Light reflected inside a resist film leaves a standing wave in depth, written in a chemical species. During the bake that species diffuses, and the wave fades. The black curve is calculated for constant diffusivity, well away from the film's surfaces. Nobody has written the wave's period on it. Let's get it out.

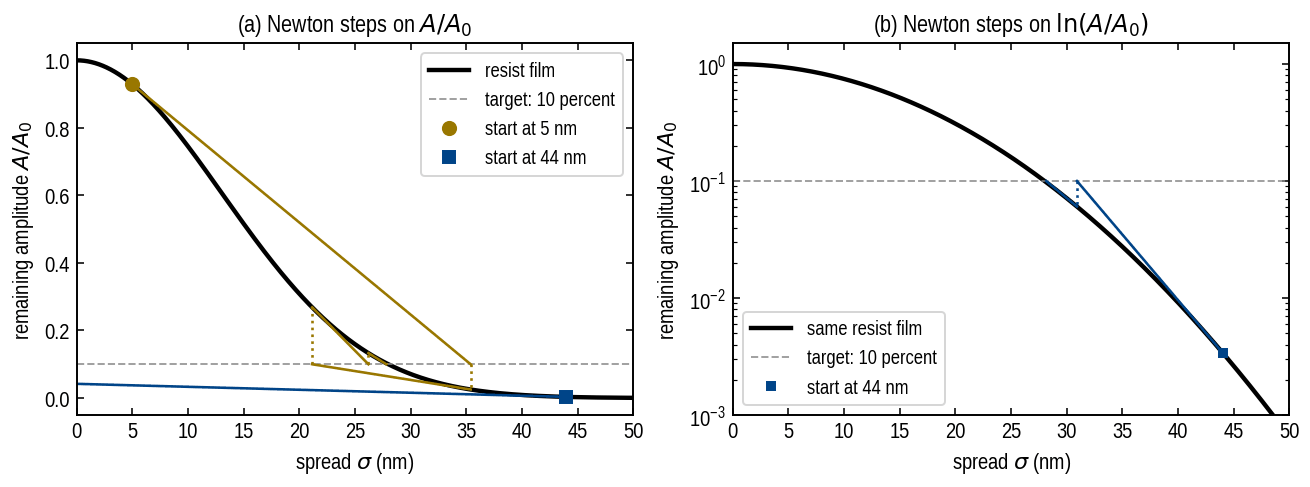

Stay with the black curve in panel (a). It starts flat, steepens, then flattens again. The remaining amplitude is

$$\frac{A}{A_0}=e^{-k^2\sigma^2/2},\qquad k=\frac{2\pi}{p},$$

with $\sigma$ the diffusion spread and $p$ the period. Set the second derivative to zero: the steepest point lies at $\sigma=1/k$, always at height $e^{-1/2}\approx0.61$. So don't hunt for the steepest slope by eye. Go in at 0.61, just above the 0.6 tick, and drop down to the axis. I read about 13 nm, so $p=2\pi\times13\approx82$ nm.

Now test the shape. Ten percent needs an exponent 4.6 times larger. If the exponent grew as $\sigma$, the dashed line would be reached at 60 nm, off the axis. Since it grows as $\sigma^2$, the spread need only grow by $\sqrt{4.6}\approx2.1$. Find the black curve's crossing with the dashed line, and divide by 13.